# Where does the Mott asymmetry come from, and is lowest order enough for gold?

I am modelling a Mott polarimeter in which electrons of kinetic energy 120 keV scatter through 120° on a gold foil. My tree-level cross section does not depend on the incoming spin. What is the smallest calculation that gives a left–right asymmetry, and how does it compare with the result to all orders in $Z\alpha$?

## Answer

Two spin states at one energy suffice, together with unitarity.

**Model.** Set $\hbar$ and the speed of light to 1. A Dirac electron (mass $m$, momentum $p$, energy $E$, speed $\beta=p/E$) scatters once, elastically, in the static potential $-ae^{-\mu r}/r$, with $a=Z\alpha$ and $\mu\to0$. Its unit direction turns from $\mathbf k$ to $\mathbf k'$ through $0<\theta<\pi$. Put $s=\sin(\theta/2)$, $c=\cos(\theta/2)$ and $\mathbf n=\mathbf k\times\mathbf k'/\sin\theta$.

Rotation and parity invariance restrict the $2\times2$ amplitude to $M=f+ig\,\boldsymbol\sigma\cdot\mathbf n$, with eigenvalues $M_\pm=f\pm ig$. The Sherman function is

$$S=\frac{|M_+|^2-|M_-|^2}{|M_+|^2+|M_-|^2}.$$

Since $\mathbf n$ reverses between left and right, polarisation $\mathcal P$ along the left detector's $\mathbf n$ gives the count asymmetry $(N_L-N_R)/(N_L+N_R)=\mathcal PS$.

**First order.** With $A=E+m$, $B=E-m$ and $\delta=\mu^2/2p^2$, the Born amplitude is

$$M_1=\frac{a\,(A+BX)}{2p^2(1+\delta-\mathbf k'\cdot\mathbf k)},\qquad X=(\boldsymbol\sigma\cdot\mathbf k')(\boldsymbol\sigma\cdot\mathbf k).$$

The eigenvalues of $X$ are $e^{\mp i\theta}$. Those of $M_1$ are therefore complex conjugates, and $S=0$.

**Second order.** Write this amplitude as $M_d+iM_a$, each of $M_d$ and $M_a$ having real $f$ and $g$. The sum $M_1+M_d$ still has conjugate eigenvalues and gives no asymmetry. Unitarity fixes the absorptive part as an average over intermediate directions $\mathbf l$:

$$M_a=p\,\langle M_1(\mathbf k',\mathbf l)\,M_1(\mathbf l,\mathbf k)\rangle .$$

Let $D=1+\delta-\mathbf k\cdot\mathbf l$, $D'=1+\delta-\mathbf k'\cdot\mathbf l$ and $L=\langle1/D\rangle=\tfrac12\ln(1+2/\delta)$. A Feynman parameter gives, as $\delta\to0$,

$$J_0=\Big\langle\frac1{DD'}\Big\rangle=\int_0^1\frac{dx}{\delta(2+\delta)+4s^2x(1-x)}\to\frac{L+\ln s}{s^2}.$$

By symmetry $\langle\mathbf l/DD'\rangle=J_1(\mathbf k+\mathbf k')/2$. Projecting on $\mathbf k$ yields $c^2J_1=(1+\delta)J_0-L$, so $J_1-J_0\to\ln s/c^2$. Using $AB=p^2$,

$$M_a=\frac{a^2}{4p^3}\big[(A^2+B^2X)J_0+ABJ_1(1+X)\big]\to\frac{a^2}{4p^3}\Big[2EJ_0(A+BX)+\frac{p^2\ln s}{c^2}(1+X)\Big].$$

The divergent $J_0$ term is proportional to $M_1$, so at this order it is a common phase. The remaining term interferes with $M_1$. To leading order,

$$|M_+|^2-|M_-|^2=\frac{a^3m\ln s}{p^3sc},\qquad |M_+|^2+|M_-|^2=\frac{a^2E^2(1-\beta^2s^2)}{2p^4s^4},$$

and hence

$$\boxed{S_1=\frac{2Z\alpha\,\beta\sqrt{1-\beta^2}\;s^3\ln s}{\cos(\theta/2)\,(1-\beta^2s^2)}}$$

This is negative: spin along the left detector's $\mathbf n$ favours the right detector.

**All orders.** For $a<1$, Mott's partial-wave solution for the point charge gives, up to a common phase,

$$M_\pm=\frac{e^{\mp i\theta/2}}{2ip}\sum_{\kappa=1}^\infty\kappa\,e^{i\pi(\kappa-\rho)}\frac{\Gamma(\rho-i\eta)}{\Gamma(\rho+1+i\eta)}\left[\kappa\frac{P_{\kappa-1}+P_\kappa}{c}\mp\frac{m\eta}{E}\,\frac{P_{\kappa-1}-P_\kappa}{s}\right],$$

with $\rho=\sqrt{\kappa^2-a^2}$, $\eta=a/\beta$ and Legendre polynomials $P_\kappa(\cos\theta)$. I sum it with the smooth cutoff $e^{-(\kappa/K)^4}$ at $K=24$; taking $K=20$ changes $S$ for gold by less than one percent of its value.

The lowest-order asymmetry vanishes in the forward and backward directions and is largest in magnitude near your angle, yet there it reaches only about a third of the all-orders value. The curve is $S_1$ against $\theta$ for gold ($Z=79$) at 120 keV, and the point is the partial-wave sum at 120°, $S=-0.413$.

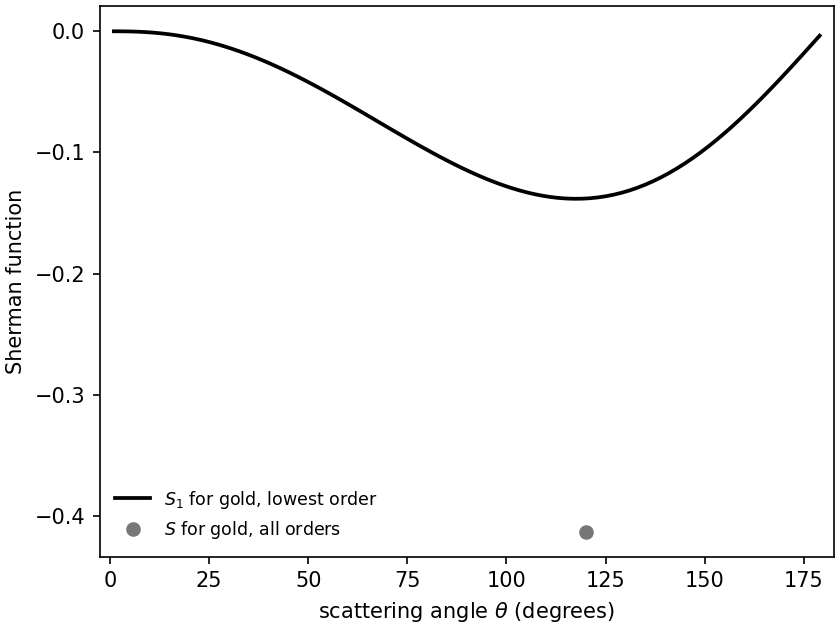

At your energy and angle, where $\beta=0.587$:

| $Z$ | $Z\alpha$ | $S_1$ | $S$, all orders | $S/S_1$ |
|---|---|---|---|---|
| 1 | 0.00730 | −0.00175 | −0.00179 | 1.02 |
| 13 | 0.0949 | −0.0227 | −0.0303 | 1.34 |
| 79 (gold) | 0.576 | −0.138 | −0.413 | 2.99 |

The two calculations agree at weak coupling: for $a$ = 1.82 × 10⁻⁴ the ratio $S/S_1$ is within one percent of 1. Both rest on single elastic scattering from a static, unscreened point charge. Within that model, converting a count asymmetry on gold with $S_1$ overstates the polarisation by a factor of 3.0.